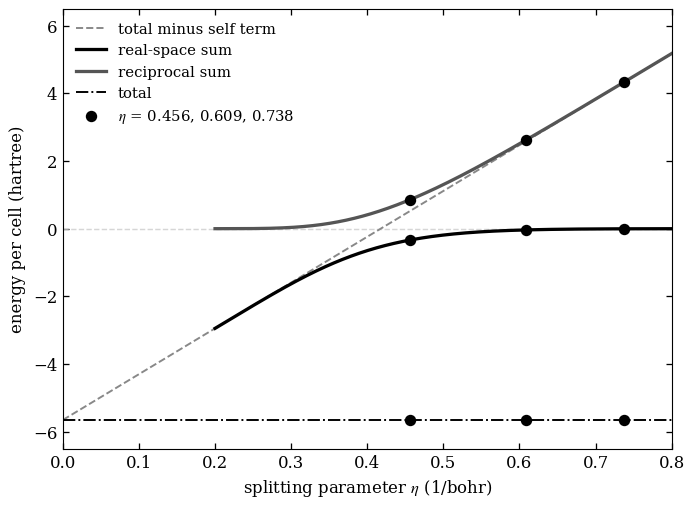

You asked two things: whether the lattice energy can be read from this plot without trusting the bottom line, and which $\eta$ lets you skip the real-space sum in *your* crystal. The two solid curves answer the first, and a scaling law carries both answers over.

**The energy from one balance point**

The plot is an Ewald sum for point charges $+4, -2, -2$ on a fluorite lattice, with cubic edge 8.23 bohr and one formula unit per cell. The total is

$$E = E_\text{real} + E_\text{rec} - \frac{\eta}{\sqrt{\pi}}\sum_i q_i^2 ,$$

where the last term removes each charge's interaction with its own smeared cloud. Leave the dashed line out of this: it was drawn from the finished total, so it can only hand that total back. The solid curves were summed separately.

Slide a vertical ruler left from the first pair of markers on the solid curves until the black curve is as far below zero as the dark grey one is above it. Call that value $\eta_0$. There the two sums cancel and only the self term is left:

$$E = -\frac{\eta_0}{\sqrt{\pi}}\sum_i q_i^2 .$$

Here $\sum q_i^2 = 16+4+4 = 24$, so multiply your reading by $-13.54$. Then compare with the height of the dash-dotted line. A reading error of 0.005 in $\eta_0$ costs about 0.07 hartree, roughly 1%.

**Moving to your crystal**

Stretch all distances by $\lambda$ and multiply all charges by $\kappa$. If you also replace $\eta$ by $\eta/\lambda$, every term in the sum changes by the same factor, $\kappa^2/\lambda$. The curves keep their shape, and you only relabel the axes:

- horizontal axis: multiply by $1/\lambda$
- vertical axis: multiply by $\kappa^2/\lambda$

Say yours is a fluorite lattice with charges $+2, -1, -1$ and an edge 25% longer. Then $\kappa = 1/2$ and $\lambda = 1.25$, so the factors are 0.8 and 0.2. The tick at $-6$ now reads $-1.2$ hartree, and your energy is one fifth of the one you just found. The balance point gives the same answer: take $0.8\,\eta_0$ and use $\sum q_i^2 = 6$.

**Choosing $\eta$**

Look at the middle marker on the black curve, at $\eta = 0.609$ bohr⁻¹. The real-space sum there is $-0.036$ hartree, about 0.6% of the total. If you can live with that error, your crystal reaches it at $0.8 \times 0.609 = 0.49$ bohr⁻¹. For a tighter limit, start from the right-hand marker and scale it the same way.

The longer edge doesn't make this choice more expensive in reciprocal vectors. They move closer together by $1/\lambda$, but the Gaussian cutoff shrinks by $1/\lambda$ too, so the same relative accuracy needs the same number of them.

**A supercell is a different operation**

If you double the cell by repeating it, you haven't stretched anything. Both solid curves double in height, so they still balance at the same $\eta_0$, and $E$ doubles along with $\sum q_i^2$. Keep your $\eta$ for the same relative error. The cutoff now encloses about twice as many reciprocal vectors, but the new ones add nothing: the two identical halves of the cell cancel in their structure factors. A general code may still loop over them, and they do count once you displace an ion in one half only.

The relabelling works only if the structure and the charge ratios stay the same. For rutile, say, you need new curves, though the balance formula still holds for any neutral cell of point charges with negative $E$.

**One to try**

Take antifluorite with charges $-2, +1, +1$ and an edge of 8.73 bohr. What are $\kappa$ and $\lambda$, and where do the solid curves now balance? Your energy should come out near $-1.33$ hartree per formula unit. If you got a positive number, check what happens to the sign of $\kappa$ when you square it.

The calculation behind this needed 0.05 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
